# Rectified Stark shift of a driven spin qubit

**The result.** An electron spin in a metal-oxide-semiconductor (MOS) quantum dot in silicon has a qubit frequency $f(V)$ that depends smoothly on a gate voltage $V$. The gate carries

$$V(t)=V_0+V_{ac}\cos(2\pi\nu t+\varphi).$$

If the spin quantization axis stays fixed, the time-averaged qubit frequency shifts by

$$\Delta f=\overline{f(V(t))}-f(V_0)=\frac{V_{ac}^2}{4}\,f''(V_0)+O(V_{ac}^4).$$

Conventions: $f$ and $\nu$ are ordinary frequencies in hertz, $V_{ac}\ge 0$ is the peak amplitude at the gate, a prime is a derivative with respect to $V$, and an overline is the mean over one drive period. Derivatives without an argument are taken at $V_0$.

## Comment 1: "the qubit frequency depends on the gate voltage"

Two premises are used to connect the static function $f(V)$ with a moving voltage.

- *Instantaneous response.* At time $t$ the splitting equals the static function evaluated at $V(t)$.
- *Fixed axis.* The gate changes the size of the splitting and leaves its direction in spin space unchanged.

Together they give the Hamiltonian

$$H(t)=\frac{h}{2}\,f(V(t))\,\sigma_z .$$

Since $H(t)$ is a number times the same matrix at all times, $[H(t),H(t')]=0$. The time-ordered exponential therefore reduces to an ordinary one:

$$U(T)=\exp\!\left(-\frac{i}{\hbar}\int_0^T H\,dt\right)=\exp\!\left(-i\pi\sigma_z\int_0^T f(V(t))\,dt\right).$$

The two eigenstates of $\sigma_z$ acquire the relative phase

$$\Phi(T)=2\pi\int_0^T f(V(t))\,dt .$$

Hence $\Phi(T)/(2\pi T)$, the frequency read from the phase of a superposition, is the time average of $f(V(t))$. This is what makes the average a physical quantity. No expansion in $V_{ac}$ has been used so far.

## Comment 2: "a fast drive"

The average over a waiting time $T$ and the average over one period agree when $T$ is a whole number of periods. For another $T$, write $T=N/\nu+r$ with $N$ a whole number and $0\le r<1/\nu$. The whole periods contribute nothing to the integral of $f-\overline f$, so

$$\left|\int_0^T\bigl(f(V(t))-\overline f\bigr)dt\right|\le r\,S\le\frac{S}{\nu},$$

where $S$ is the difference between the largest and the smallest value of $f$ on $[V_0-V_{ac},V_0+V_{ac}]$. Division by $T$ gives

$$\left|\frac{\Phi(T)}{2\pi T}-\overline f\right|\le\frac{S}{\nu T}.$$

"Fast" thus means that $\nu T$ is large compared with $S/|\Delta f|$. The leftover fraction of a period then changes the inferred frequency by much less than the shift itself.

## Comment 3: "to lowest order"

Let $f$ be four times continuously differentiable on $[V_0-V_{ac},V_0+V_{ac}]$. With $v=V_{ac}\cos\theta$ and $\theta=2\pi\nu t+\varphi$, Taylor's theorem with the Lagrange remainder reads

$$f(V_0+v)=f+f'v+\frac{f''}{2}v^2+\frac{f'''}{6}v^3+\frac{f''''(\xi)}{24}v^4,$$

where $\xi$ lies between $V_0$ and $V_0+v$. Four averages are needed:

- The replacement $\theta\to\theta+\pi$ reverses the sign of $\cos\theta$ and of $\cos^3\theta$, while an average over a full period is unchanged by it. Both averages are therefore zero.
- From $\cos^2\theta=\tfrac12(1+\cos2\theta)$ follows $\overline{\cos^2\theta}=\tfrac12$.
- Squaring that identity gives $\cos^4\theta=\tfrac14(1+2\cos2\theta+\cos^22\theta)$, so $\overline{\cos^4\theta}=\tfrac14(1+\tfrac12)=\tfrac38$.

Averaging the Taylor formula term by term gives

$$\Delta f=\frac{V_{ac}^2}{4}f''+\rho,\qquad |\rho|\le\frac{M_4}{24}\cdot\frac{3}{8}V_{ac}^4=\frac{M_4V_{ac}^4}{64},$$

where $M_4$ is the maximum of $|f''''|$ on the interval. This proves the result together with an explicit error bound. The cubic term has dropped out, which is why the correction starts at fourth order.

## Comment 4: "one quarter"

The factor $\tfrac14$ is a product of two halves. One comes from the Taylor coefficient of $v^2$, the other from the mean of $\cos^2\theta$. Keeping them apart gives the form

$$\Delta f\simeq\frac{f''}{2}\,\overline{v^2},$$

from which other conventions follow. With the root-mean-square amplitude $V_{rms}=V_{ac}/\sqrt2$ the shift is $f''V_{rms}^2/2$. With the peak-to-peak amplitude $V_{pp}=2V_{ac}$ it is $f''V_{pp}^2/16$.

The same form covers two tones. Let $v=A_1\cos\theta+A_2\cos2\theta$. The cross term $2A_1A_2\cos\theta\cos2\theta$ averages to zero, so $\overline{v^2}=(A_1^2+A_2^2)/2$ and the quadratic shifts add. The third moment, however, is now

$$\overline{v^3}=3A_1^2A_2\,\overline{\cos^2\theta\cos2\theta}=\frac34A_1^2A_2,$$

because the other contributions average to zero. The cubic Taylor term then adds $f'''A_1^2A_2/8$ to the shift. The absence of a third-order correction in Comment 3 is thus a property of the single cosine, whose second half-period is the negative of its first.

## Comment 5: the sign of the shift

Because the cosine takes the values $v$ and $-v$ equally often, the average can be written with the even part of $f$ alone:

$$\Delta f=\overline{\frac{f(V_0+v)+f(V_0-v)}{2}-f(V_0)} .$$

If $f$ is convex on the interval, the quantity under the overline is nonnegative at each instant, and $\Delta f\ge0$ at any amplitude that stays in the interval. If $f$ is concave, $\Delta f\le0$. The sign of the rectified shift follows the curvature of the Stark curve, whether the curve rises or falls at $V_0$.

## Comment 6: "linearly in microwave power"

This step needs a premise about the wiring. Let the line to the gate be linear, and let the drive frequency be held fixed. Then $V_{ac}$ is proportional to the amplitude of the incident wave, and the incident power $P$ is proportional to the square of that amplitude. Hence $V_{ac}^2=\chi P$ with a constant $\chi$, and

$$\Delta f=\frac{\chi f''}{4}\,P+\rho,\qquad|\rho|\le\frac{M_4\chi^2P^2}{64}.$$

The shift is linear in $P$ to lowest order, and with $M_4$ taken over the interval of the largest amplitude used, the bound on the deviation grows as $P^2$. A change of drive frequency may change $\chi$, so the proportionality holds at each frequency with its own constant.

## Comment 7: "independently of the linear slope"

The slope $f'$ does act on the spin, but its effect does not accumulate. Take a strictly linear Stark curve, $f(V_0+v)=f(V_0)+f'v$. Integration gives

$$\Phi(T)=2\pi f(V_0)T+\beta\bigl[\sin(2\pi\nu T+\varphi)-\sin\varphi\bigr],\qquad \beta=\frac{f'V_{ac}}{\nu}.$$

The second term never exceeds $2|\beta|$ in magnitude, whereas a frequency shift would produce a phase that grows with $T$.

If the drive phase $\varphi$ is uniformly random from one run to the next, the average over runs can be done in closed form. The bracket equals $2\sin(\pi\nu T)\cos(\varphi+\pi\nu T)$, and the integral representation of the Bessel function $J_0$ gives

$$\left\langle e^{\,i\beta[\sin(2\pi\nu T+\varphi)-\sin\varphi]}\right\rangle_\varphi=J_0\bigl(2\beta\sin(\pi\nu T)\bigr).$$

This factor is real. For $|\beta|<1$ its argument is smaller than 2 in magnitude. There the series $J_0(x)=1-x^2/4+\dots$ alternates with terms of decreasing size, so $J_0(x)\ge1-x^2/4>0$. The slope then adds no phase to the averaged signal, and it reduces the contrast only if $T$ is not a whole number of periods.

## Comment 8: the meaning of $V_0$

The linear term vanished because $V_0$ was the time average of the gate voltage. Suppose instead that switching on the drive also displaces the mean voltage by $\eta V_{ac}^2$, with $\eta$ a constant, for instance through a rectifying element in the circuit. Applying the result at the displaced point and expanding again gives

$$\overline f-f(V_0)=V_{ac}^2\left(\frac{f''}{4}+\eta f'\right)+O(V_{ac}^4).$$

The slope enters at the same order as the curvature. Independence of the slope therefore requires that $V_0$ be the mean voltage while the drive is on.

## Comment 9: "if the quantization axis stays fixed"

The fixed axis is needed because a static measurement of $f(V)$ cannot distinguish a change of length from a tilt. Write $f_0=f(V_0)>0$, and let the gate also have a transverse effect:

$$\frac{H}{h}=\frac12\left(f_0+av+\frac b2v^2\right)\sigma_z+\frac12\,c\,v\,\sigma_x .$$

*Static curve.* The splitting at constant $v$ is

$$f(V_0+v)=\sqrt{\left(f_0+av+\tfrac b2v^2\right)^2+c^2v^2}=f_0+av+\frac12\left(b+\frac{c^2}{f_0}\right)v^2+O(v^3),$$

so $f''=b+c^2/f_0$.

*Driven qubit.* By Floquet's theorem the quasi-energies are the eigenvalues of $H-i\hbar\,\partial_t$ on time-periodic states. Divided by $h$, the undriven levels are $\pm f_0/2+n\nu$ with integer $n$. Let $f_0/\nu$ not be an integer, so that these levels are distinct and nondegenerate perturbation theory applies. Through order $V_{ac}^2$ the upper level with $n=0$ receives three contributions.

1. The mean of the quadratic term, in first order, gives $bV_{ac}^2/8$.
2. The longitudinal slope couples to the upper levels with $n=\pm1$, with matrix element $aV_{ac}/4$ and energy differences $\mp\nu$. The two terms cancel:
$$\left(\frac{aV_{ac}}{4}\right)^2\left(-\frac1\nu+\frac1\nu\right)=0 .$$
3. The transverse slope couples to the lower levels with $n=\pm1$, with matrix element $cV_{ac}/4$ and energy differences $f_0\mp\nu$:
$$\left(\frac{cV_{ac}}{4}\right)^2\left(\frac{1}{f_0-\nu}+\frac{1}{f_0+\nu}\right)=\frac{c^2V_{ac}^2}{8}\,\frac{f_0}{f_0^2-\nu^2}.$$

The lower level shifts by the opposite amount. The splitting therefore changes by

$$\Delta f_{\rm driven}=\frac{V_{ac}^2}{4}\left(b+\frac{c^2f_0}{f_0^2-\nu^2}\right)+O(V_{ac}^4).$$

There is no third-order term, because reversing the sign of $V_{ac}$ is the same as shifting time by half a period, which leaves the quasi-energies unchanged.

Subtracting the value that the static curvature would predict leaves

$$\Delta f_{\rm driven}-\frac{V_{ac}^2}{4}f''=\frac{c^2V_{ac}^2}{4}\,\frac{\nu^2}{f_0(f_0^2-\nu^2)}+O(V_{ac}^4).$$

At this order the difference vanishes for $c=0$, which is the fixed-axis premise, and it tends to zero as $\nu/f_0\to0$. The slope that drops out is the longitudinal slope $a$. A transverse slope $c$ contributes to the driven shift in its own right.

## Comment 10: a MOS dot in numbers

Consider a model MOS dot whose Stark curve bends smoothly from one linear slope to another around a voltage $V_c$:

$$f(V)=f_c+s\,(V-V_c)+\kappa\left[\sqrt{(V-V_c)^2+w^2}-w\right].$$

The slopes far to the left and right are $s-\kappa$ and $s+\kappa$, and $w$ sets the width of the bend. The spin axis is taken as fixed. The parameters are assumed: $s=$ 4 MHz/V, $\kappa=$ 50 MHz/V and $w=$ 20 mV. The constant $f_c$ cancels from the shift.

With $u=(V-V_c)/w$, differentiation gives

$$f''=\frac{\kappa}{w\,(1+u^2)^{3/2}},\qquad f''''=\frac{\kappa}{w^3}\,\frac{12u^2-3}{(1+u^2)^{7/2}} .$$

The last fraction lies between $-3$ and $3$. The lower limit holds because the numerator is at least $-3$ and the denominator at least 1. The upper limit follows from $3(1+u^2)^2-(12u^2-3)=3(u^2-1)^2+3>0$ together with $(1+u^2)^{7/2}\ge(1+u^2)^2$. Hence $M_4\le3\kappa/w^3$.

The dot is biased at $V_0-V_c=$ 5 mV and driven with $V_{ac}=$ 4 mV at $\nu=$ 1 GHz. The steps are:

| Quantity | Formula | Value |
|---|---|---|
| Slope at the bias point | $f'=s+\kappa u/\sqrt{1+u^2}$ | 16.1 MHz/V |
| Curvature at the bias point | $f''$ as above | 2.28 GHz/V² |
| Rectified shift, lowest order | $V_{ac}^2f''/4$ | 9.13 kHz |
| Bound on the remainder | $3\kappa V_{ac}^4/(64w^3)$ | 0.0750 kHz |
| Shift from the full average | $\overline{f(V(t))}-f(V_0)$ | 9.09 kHz |
| Peak linear excursion | $f'V_{ac}$ | 64.5 kHz |

The full average, obtained by numerical integration over one period, differs from the lowest-order value by less than the bound. The shift is positive, as the convex curve requires.

The drive amplitude $V_{ac}$ is varied in the plot, which compares the full average with the lowest-order shift at the fixed bias $V_0-V_c=$ 5 mV, with $s=$ 4 MHz/V, $\kappa=$ 50 MHz/V and $w=$ 20 mV. The two curves nearly coincide at small amplitude. At larger amplitude the full average falls increasingly below the parabola.

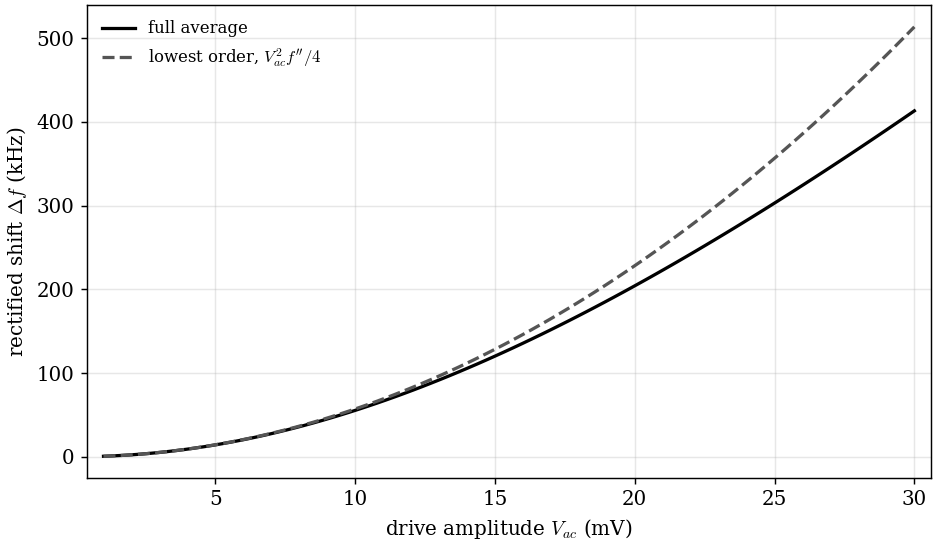

The linear excursion is larger than the rectified shift, yet it leaves no accumulated phase. Its phase amplitude is $\beta=$ 6.45 × 10⁻⁵ rad, and it returns to zero after each whole period. Over 20000 periods, a time of 0.0200 ms, the rectified shift instead accumulates $\Delta f\,T=$ 0.182 cycles of extra qubit phase, with $\Delta f$ taken from the full average. For this model dot, the drive therefore raises the mean qubit frequency by 9.09 kHz.